# Sheath-edge ripple over a corrugated wall: a one-mode model

## 1. Premises and conventions

- SI units. The wall is a conductor held at potential $-V$, with $V>0$. The plasma lies on the side of larger $y$, and nothing depends on $z$.
- The wall surface is $y=h\cos kx$, with pitch $\lambda=2\pi/k$. The amplitude is $h$, and the groove depth is twice the amplitude. A crest lies at $x=0$.
- **Matrix sheath.** The ions are singly charged, have uniform density $n$ and have not yet moved. The sheath contains no electrons.
- The sheath ends at a sharp edge. Beyond it the plasma is neutral and field-free, at potential $\phi=0$. The edge carries no sheet charge, so the field is continuous there.
- **Small ripple.** $kh\ll1$ and $h\ll s$, where $s$ is the sheath thickness over a flat wall. Sections 3 to 6 work to first order in $h$. Section 7 keeps the amplitude finite.

With $e$ the elementary charge, write $g=en/\varepsilon_0$. The problem is

$$\nabla^2\phi=-g\quad\text{in the sheath},$$

$$\phi=-V\ \text{ on the wall},\qquad \phi=0\ \text{ and }\ \partial_y\phi=0\ \text{ on the edge}.$$

Since $\phi$ is constant along the edge, its tangential derivative vanishes there, and $\partial_y\phi=0$ then makes the whole field vanish. The edge carries two conditions because its position is itself unknown.

Write the edge as $y=s+\delta\cos kx$ and define the **conformality**

$$T=\frac{\delta}{h}.$$

For $T=1$ the edge is a shifted copy of the wall. For $T=0$ it is flat.

## 2. Flat wall

Set $h=0$ and integrate twice from the edge:

$$\phi_0(y)=-\frac g2\,(s-y)^2,\qquad s=\sqrt{\frac{2\varepsilon_0V}{en}} .$$

The thickness follows from $\phi_0(0)=-V$. Three derivatives are needed below:

$$\phi_0'(0)=gs,\qquad \phi_0'(s)=0,\qquad \phi_0''=-g .$$

The field points toward the wall and has magnitude $E_0=gs=\sqrt{2gV}$ there.

An ion of mass $M$ at the wall has initial acceleration $eE_0/M=\omega_i^2s$, with $\omega_i^2=e^2n/(\varepsilon_0M)$. Ions farther out have less. The premise of unmoved ions therefore refers to times $t\ll1/\omega_i$ after the voltage step.

The lengths $s$ and $1/k$ form one dimensionless number,

$$K=ks=\frac{2\pi}{\lambda}\sqrt{\frac{2\varepsilon_0V}{en}} .$$

## 3. The model: one lateral mode, two basis functions

Put $\phi=\phi_0+\phi_1$. The flat solution already accounts for the ion charge, so $\nabla^2\phi_1=0$. The harmonic functions proportional to $\cos kx$ are spanned by $e^{-ky}\cos kx$ and $e^{ky}\cos kx$. Take

$$\phi_1=gs\left(Ae^{-ky}+Be^{ky}\right)\cos kx .$$

There are three unknown lengths: $A$, $B$ and $\delta$. Expand each boundary condition about the flat position of its boundary and keep first-order terms.

**Wall potential.** At $y=h\cos kx$,

$$\phi_1(x,0)+\phi_0'(0)\,h\cos kx=0\quad\Rightarrow\quad A+B=-h .$$

**Edge potential.** At $y=s+\delta\cos kx$ the displacement drops out, because $\phi_0'(s)=0$:

$$\phi_1(x,s)=0\quad\Rightarrow\quad Ae^{-K}+Be^{K}=0 .$$

**Edge field.** Here the displacement enters through $\phi_0''=-g$:

$$\partial_y\phi_1(x,s)-g\,\delta\cos kx=0\quad\Rightarrow\quad K\left(-Ae^{-K}+Be^{K}\right)=\delta .$$

Together,

$$\begin{pmatrix}1&1&0\\ e^{-K}&e^{K}&0\\ -Ke^{-K}&Ke^{K}&-1\end{pmatrix}\begin{pmatrix}A\\B\\\delta\end{pmatrix}=\begin{pmatrix}-h\\0\\0\end{pmatrix}.$$

Neither exponential can be dropped. If one of $A$, $B$ is set to zero, the second row makes the other vanish, and the first row then fails for $h\neq0$.

## 4. Closed-form solution

The determinant is $-2\sinh K$, nonzero for $K>0$, so the solution is unique. The first two rows give

$$A=-\frac{h\,e^{K}}{2\sinh K},\qquad B=\frac{h\,e^{-K}}{2\sinh K},$$

and hence

$$\phi_1=-gsh\,\frac{\sinh k(s-y)}{\sinh K}\,\cos kx .$$

In the third row the two exponentials contribute equal amounts, $hK/(2\sinh K)$ each. The edge amplitude is

$$\boxed{\ \delta=h\,\frac{ks}{\sinh ks},\qquad T(K)=\frac{K}{\sinh K}\ }$$

**Sign and size.** The series $1/T=1+K^2/6+K^4/120+\dots$ has positive terms. So $0<T<1$, and $T$ falls monotonically with $K$. The edge ripple is in phase with the wall ripple and smaller. The local thickness $s-h(1-T)\cos kx$ is least over a crest.

**Thin sheath, $K\ll1$.** Here $T\simeq1-K^2/6$, and the edge follows the wall.

**Thick sheath, $K\gg1$.** Rewrite the result as

$$T=\frac{2ks\,e^{-ks}}{1-e^{-2ks}}\simeq2ks\,e^{-ks}.$$

Conformality is lost exponentially. The asymptotic form lies below $T$ by the fraction $e^{-2ks}$.

**Scaling.** From $\sinh(2ks)=2\sinh(ks)\cosh(ks)$,

$$T(2ks)=\frac{T(ks)}{\cosh(ks)}.$$

Halving the pitch, quadrupling the voltage or quartering the density each doubles $K$. Each therefore divides the conformality by $\cosh K$.

How thick can the sheath become before its edge stops following the wall? The plot shows the first-order conformality $T$ against $K$, between the thin-sheath form $1/(1+K^2/6)$, from the first two terms of the series for $1/T$, and the thick-sheath form $2Ke^{-K}$. Half of the ripple is lost at $K$ = 2.18, and at $K$ = 2.34, the marked example of section 5, the thick-sheath form already lies only 0.94 % below $T$.

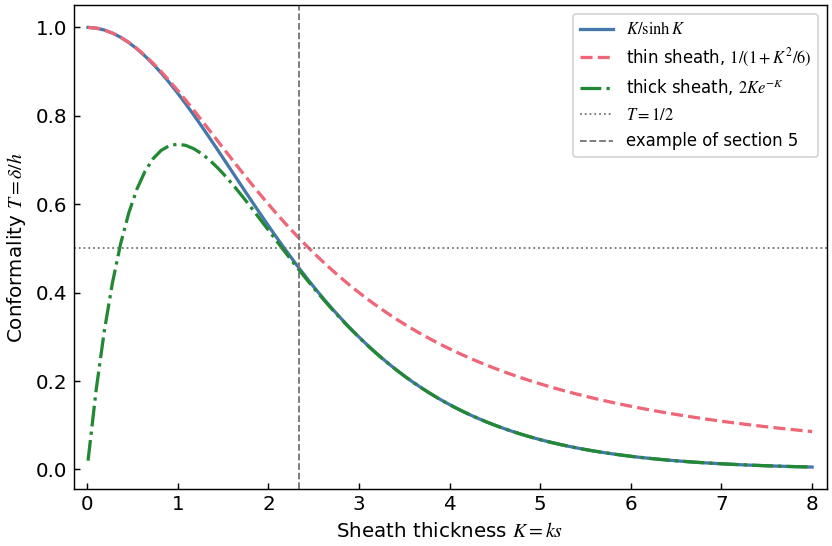

**Field at the wall.** The component $E_x$ is of first order and enters the magnitude at second order. Evaluating $\partial_y\phi$ at $y=h\cos kx$ gives

$$|E|=E_0\left(1+\mu\cos kx\right),\qquad \mu=\frac hs\left(K\coth K-1\right).$$

For $K\to0$ at fixed $h/s$, $\mu\to0$: the conformal sheath loads crest and trough equally. For $K\to\infty$ at fixed $kh$, $\mu\to kh$: the edge is flat, and the field is stronger on the crests than in the troughs.

## 5. Numbers: shallow MEMS grooves

The pitch is 200 µm and the bias magnitude is 500 V. Assume a plasma density of 1.0 × 10¹⁹ m⁻³ and a ripple amplitude of 2 µm. All results below belong to this model system.

The flat sheath has thickness $s$ = 74.3 µm and wall field $E_0$ = 13.5 V/µm. The expansion parameters are $kh$ = 0.0628 and $h/s$ = 0.0269. For ions of mass 11 amu, $1/\omega_i$ = 0.794 ns, which sets the time scale of the premise of unmoved ions.

With $K$ = 2.34 the three unknowns are:

| Unknown | Value (µm) |
|---|---|
| $A$ | −2.019 |
| $B$ | 0.0189 |
| $\delta$ | 0.913 |

The conformality is $T$ = 0.456: the edge keeps less than half of the wall ripple, although the sheath is thinner than half the pitch. The wall field is modulated by $\mu$ = 3.71 %. Doubling $K$ would divide $T$ by 5.22.

At the same pitch and voltage, four assumed densities give:

| $n$ (m⁻³) | $s$ (µm) | $K$ | $T$ | $2ks\,e^{-ks}$ |
|---|---|---|---|---|
| 1.0 × 10¹⁷ | 743 | 23.4 | 3.36 × 10⁻⁹ | 3.36 × 10⁻⁹ |
| 1.0 × 10¹⁸ | 235 | 7.39 | 0.00916 | 0.00916 |
| 1.0 × 10¹⁹ | 74.3 | 2.34 | 0.456 | 0.452 |
| 1.0 × 10²⁰ | 23.5 | 0.739 | 0.915 | 0.706 |

Because $T$ is monotonic, a requirement $T\ge T_*$ means $K\le K_*$, where $K_*/\sinh K_*=T_*$. Solving the definition of $K$ for the density,

$$n\ \ge\ \frac{2\varepsilon_0Vk^2}{eK_*^2}.$$

- For $T_*=1/2$: $K_*$ = 2.18, so $s/\lambda$ is at most 0.347 and $n$ is at least 1.15 × 10¹⁹ m⁻³.
- For $T_*=9/10$: $K_*$ = 0.803, so $s/\lambda$ is at most 0.128 and $n$ is at least 8.45 × 10¹⁹ m⁻³.

## 6. Comparison with a general profile

Let the wall be any smooth periodic profile $y=H(x)$ with $|H'|\ll1$ and $|H|\ll s$. Let the edge be $y=s+D(x)$. The expansion of section 3 now reads

$$\nabla^2\phi_1=0,\qquad \phi_1(x,0)=-gsH,\qquad \phi_1(x,s)=0,\qquad \partial_y\phi_1(x,s)=gD .$$

No coefficient depends on $x$, so the Fourier components $H_m$ and $D_m$, which multiply $e^{imkx}$, decouple.

- For $m\neq0$, each component obeys the same $3\times3$ system, with $K$ replaced by $|m|K$.
- For $m=0$, $\phi_1$ is linear in $y$. The edge conditions give $\phi_1=gD_0(y-s)$, and the wall condition gives $D_0=H_0$.

With $T(0)=1$, both cases are

$$D_m=T(|m|K)\,H_m .$$

A harmonic absent from the wall is absent from the edge. The one-mode model is thus the complete first-order solution for a cosine wall. The case $m=0$ shows that the mean sheath thickness stays equal to $s$ at this order.

**Real-space form.** For any wavenumber $q$,

$$\int_{-\infty}^{\infty}W(x)\cos qx\,dx=\frac{qs}{\sinh qs},\qquad W(x)=\frac{\pi}{4s}\,\operatorname{sech}^2\frac{\pi x}{2s}.$$

By the convolution theorem,

$$D(x)=\int_{-\infty}^{\infty}W(x-x')\,H(x')\,dx' .$$

The kernel is positive. Expanding its transform as $1-q^2s^2/6$ shows that it has unit area and second moment $s^2/3$. The edge is therefore a weighted average of the wall profile, with root-mean-square width $s/\sqrt3$. In the example this width is 42.9 µm.

**A flat-topped groove.** Take

$$H=h\left(\tfrac98\cos kx-\tfrac18\cos3kx\right).$$

Its slope is $-\tfrac32kh\sin^3kx$, so it runs monotonically from $h$ to $-h$ and has zero curvature at crest and trough. The edge is

$$D=h\left[\tfrac98\,T(ks)\cos kx-\tfrac18\,T(3ks)\cos3kx\right].$$

From $\sinh(3ks)=3\sinh(ks)+4\sinh^3(ks)$,

$$\frac{T(3ks)}{T(ks)}=\frac{3}{3+4\sinh^2(ks)}.$$

In the example the two edge harmonics have magnitudes 1.03 µm and 0.00317 µm. Their ratio, third to first, is $1/9$ on the wall and 0.00309 on the edge. The fundamental alone reproduces the edge displacement to better than one percent of its amplitude.

## 7. Comparison at finite amplitude

A single mode in a mapped coordinate solves the unexpanded problem for the edge prescribed below, provided that its dimensionless amplitude $a$ is small enough, at the given $K$, for the wall equipotential to exist. For $0\le a<1$, introduce coordinates $\xi$ and $\eta\ge0$ by

$$kx=\xi+ae^{-\eta}\sin\xi,\qquad k(y-s)=-\eta+ae^{-\eta}\cos\xi .$$

This is the conformal map $kx+ik(y-s)=w+iae^{-iw}$ with $w=\xi-i\eta$. Its derivative $1+ae^{-iw}$ has positive real part on the half-plane $\eta\ge0$, so the map is one-to-one.

The edge is the line $\eta=0$, that is, the trochoid $kx=\xi+a\sin\xi$, $k(y-s)=a\cos\xi$, which is a cosine to first order in $a$. The coordinate $\eta$ grows toward the wall. In this section an amplitude means half the peak-to-valley height. The edge amplitude is then $\delta=a/k$.

Put $\phi=-(g/k^2)\,U$. Poisson's equation acquires the squared modulus of the derivative of the map:

$$\partial_\xi^2U+\partial_\eta^2U=1+2ae^{-\eta}\cos\xi+a^2e^{-2\eta},$$

with $U=\partial_\eta U=0$ at $\eta=0$. Substitution verifies the solution

$$U=\frac{\eta^2}{2}+a\left(\sinh\eta-\eta e^{-\eta}\right)\cos\xi+\frac{a^2}{4}\left(e^{-2\eta}+2\eta-1\right).$$

The wall is the equipotential $\phi=-V=-gs^2/2$, that is, $U=K^2/2$. Let $\eta_c$ and $\eta_t$ be the roots of this equation at the crest, $\xi=0$, and the trough, $\xi=\pi$. The wall amplitude follows from the map:

$$kh=\tfrac12\left[\eta_t-\eta_c+a\left(e^{-\eta_c}+e^{-\eta_t}\right)\right].$$

**Small $a$.** To first order the wall lies at

$$\eta=K-\frac aK\left(\sinh K-Ke^{-K}\right)\cos\xi .$$

Inserting this in the map cancels the terms in $e^{-K}$ and leaves

$$ky=a\,\frac{\sinh K}{K}\cos kx .$$

The wall is a cosine and $\delta/h=K/\sinh K$, in agreement with the $3\times3$ system.

Reversing the sign of $a$ is equivalent to shifting $\xi$ by $\pi$, which exchanges crest and trough. The expression for $kh$ is therefore odd in $a$, and at fixed $K$

$$\frac{\delta}{h}=T(K)\left[1+O(a^2)\right].$$

**Finite $a$.** The derivative

$$\partial_\eta U=\eta+a\left(\sinh\eta+\eta e^{-\eta}\right)\cos\xi+\frac{a^2}{2}\left(1-e^{-2\eta}\right)$$

is positive for $0<\eta\le3$ and all $\xi$ if $a\,(1+\tfrac13\sinh3)<1$. The three assumed values of $a$ below meet this condition. At $K$ = 2.34 they also give $U>K^2/2$ along $\eta=3$. Each $\xi$ then has one root in that interval, and the wall is a single smooth curve.

| $a$ | $\delta$ (µm) | $h$ (µm) | $\delta/h$ | Relative departure from $T$ (%) |
|---|---|---|---|---|
| $\to0$ | $\to0$ | $\to0$ | 0.4563 | 0 |
| 0.01 | 0.318 | 0.698 | 0.4561 | −0.041 |
| 0.03 | 0.955 | 2.10 | 0.4546 | −0.37 |
| 0.1 | 3.18 | 7.30 | 0.4361 | −4.4 |

These entries refer to the equipotential walls just constructed, which tend to a cosine as $a\to0$. In all three cases the conformality lies below the first-order value. Between the first two the departure grows as $a^2$ to within a few percent. At a wall amplitude of 2.10 µm, slightly above that of section 5, the formula $\delta=h\,ks/\sinh ks$ holds to better than one percent.